Dear Clara,

Electron waves emitted from successive crystal layers interfere, and this makes the strength of a surface-state line depend on photon energy. The problem below works this out at normal emission for a model of the Shockley state on Cu(111). The crystal and final-state parameters are assumed, so the results are those of the model.

PROBLEM

The crystal is a half-infinite stack of identical (111) layers, n = 0, 1, 2, …, with the top layer at n = 0. The z axis points out of the surface, and layer n lies at zₙ = −nd. The layer spacing is assumed to be d = 0.21 nm.

The surface state has zero wave vector parallel to the surface. In orthonormal layer orbitals of identical shape, its amplitudes are

  aₙ = A χⁿ exp(ik₀zₙ) = A χⁿ exp(−ik₀nd),

with an assumed decay factor χ = 0.8 per layer. The state is split off from the bulk band edge at L, and it keeps the wave vector of that edge, k₀ = π/d.

Inside the crystal the photoelectron has the free-electron mass m and a real wave vector k_z along the outward normal. Its kinetic energy there is E_kin + V₀, where E_kin is the kinetic energy just outside the surface and V₀ is the inner potential, assumed to be 12 eV. On its way out, its intensity falls as exp(−ℓ/λ) with path length ℓ, and λ is assumed to be 0.5 nm. The work function is assumed to be Φ = 5 eV.

The light has the same amplitude and phase in every layer. The emission amplitude M of a single layer, the transmission through the surface and λ are taken as independent of photon energy.

Two made-up readings are given for the surface-state line:

  hν = 60 eV: E_kin = 54.6 eV
  hν = 90 eV: E_kin = 84.6 eV

A scan runs from hν = 30 eV to 120 eV.

(a) Find the binding energy E_B, counted positive below the Fermi level, from each reading.
(b) Derive the line intensity as a function of k_z.
(c) Find the photon energy of each intensity maximum in the scan.
(d) Find the full width at half maximum in photon energy, and the intensities at the two readings relative to the maximum.

SOLUTION

(a) Binding energy

Energy conservation gives hν = E_kin + Φ + E_B, hence

  E_B = hν − Φ − E_kin.

The first reading gives 60 eV − 5 eV − 54.6 eV = 0.40 eV. The second gives 90 eV − 5 eV − 84.6 eV = 0.40 eV. The binding energy is the same, although k_z differs between the readings. In the model this must be so: the amplitudes aₙ belong to one eigenstate with one energy. Changing k_z alters the weight of the line, while E_kin follows hν.

(b) Intensity

Normalisation fixes A. The geometric series gives

  1 = Σ |aₙ|² = |A|²/(1 − χ²), so |A|² = 1 − χ².

A wave from layer n travels the distance nd to the top layer. It gains the phase factor exp(ik_z nd). Since the intensity falls as exp(−nd/λ), the amplitude falls as exp(−nd/(2λ)). The total amplitude is therefore

  T = M A Σ χⁿ exp(−nd/(2λ)) exp[i(k_z − k₀)nd].

With

  s = χ exp(−d/(2λ)) and q = (k_z − k₀)d,

this is a geometric series with ratio s exp(iq). Its modulus s is less than 1, so the series converges:

  T = M A / [1 − s exp(iq)].

The squared modulus is the intensity:

  I(k_z) = |M|² (1 − χ²) / [1 + s² − 2s cos((k_z − k₀)d)].

The denominator can also be written as (1 − s)² + 4s sin²(q/2). As s is positive, it is smallest when q is a multiple of 2π. The intensity is thus periodic in k_z with period 2π/d, and it peaks at

  k_z = k₀ + 2πj/d = (2j + 1)π/d, j = 0, 1, 2, …

These are the L points along the surface normal in the extended zone. The resonance marks the wave vector of the band edge from which the state splits off.

(c) Photon energy of the maximum

The free-electron final state obeys

  ħ²k_z²/(2m) = E_kin + V₀ = hν − Φ − E_B + V₀.

Inserting the peak positions gives

  hν_j = (2j + 1)² ħ²π²/(2md²) − V₀ + Φ + E_B.

For d = 0.21 nm the energy unit is ħ²π²/(2md²) = 8.53 eV. The first three values are

  j = 0: hν₀ = 1.93 eV
  j = 1: hν₁ = 70.1 eV
  j = 2: hν₂ = 207 eV

The first lies below the scan and the third lies above it. The scan therefore contains one maximum, at

  hν₁ = 9 × 8.53 eV − 12 eV + 5 eV + 0.40 eV = 70.1 eV.

It belongs to k₁ = 3π/d = 44.9 nm⁻¹.

(d) Width and relative intensities

Dividing I by its maximum gives

  I/I_max = (1 − s)² / [(1 − s)² + 4s sin²(q/2)].

This equals 1/2 when 4s sin²(q/2) = (1 − s)². The half-height points are at q = ±q_h, with

  q_h = 2 arcsin[(1 − s)/(2√s)].

Here the exponent is d/(2λ) = 0.21 nm/(2 × 0.5 nm) = 0.210. This gives s = 0.648 and q_h = 0.440 rad.

In wave vector, the half-height points are k₁ ± q_h/d. The final-state energy is quadratic in k_z, so their separation in photon energy is

  Δ(hν) = (ħ²/2m)[(k₁ + q_h/d)² − (k₁ − q_h/d)²] = 2ħ²k₁q_h/(md).

The numerical result is Δ(hν) = 14.3 eV. The half-height points lie at 63.1 eV and 77.5 eV, both inside the scan.

Without damping of the photoelectron, λ → ∞ and s → χ. The same formula then gives a width of 7.30 eV. Finite λ lowers s and increases (1 − s)/(2√s), so it broadens the resonance. The width therefore contains both the decay of the surface state and the escape length of the photoelectron.

How much does the finite escape length broaden the resonance? The plot shows the intensity around hν₁, relative to each curve's own maximum, for λ = 0.5 nm and for λ → ∞, with χ = 0.8 and d = 0.21 nm in both cases. The two curves peak at the same photon energy, but the damped one is about twice as wide at half maximum.

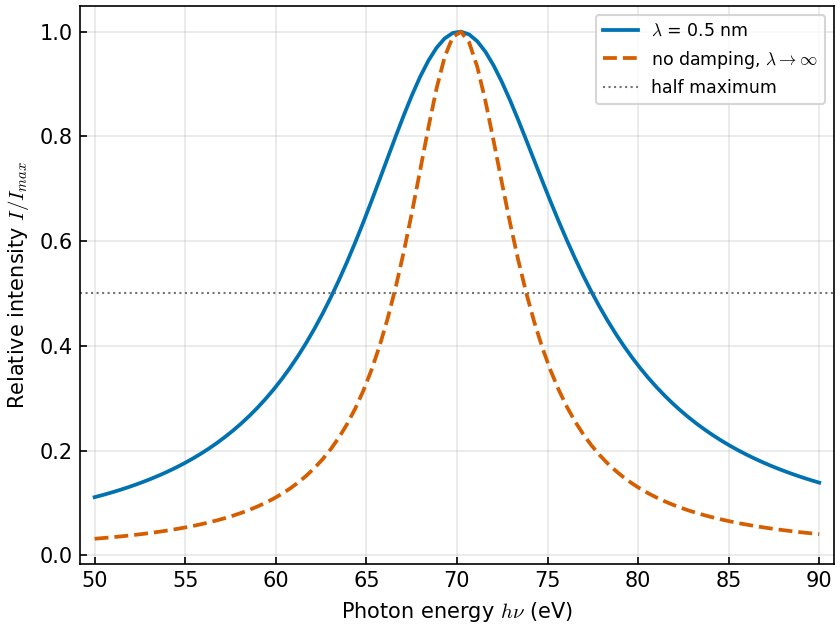

For the two readings, the wave vector follows from

  k_z = √[2m(E_kin + V₀)]/ħ.

At hν = 60 eV:
  k_z = 41.8 nm⁻¹, I/I_max = 0.322

At hν = 90 eV:
  k_z = 50.4 nm⁻¹, I/I_max = 0.139

ANSWER

The model line has a fixed binding energy of 0.40 eV. Within the scan its intensity peaks at hν = 70.1 eV, where the final-state wave vector reaches L, and the resonance has a full width at half maximum of 14.3 eV.

With best wishes,
Martin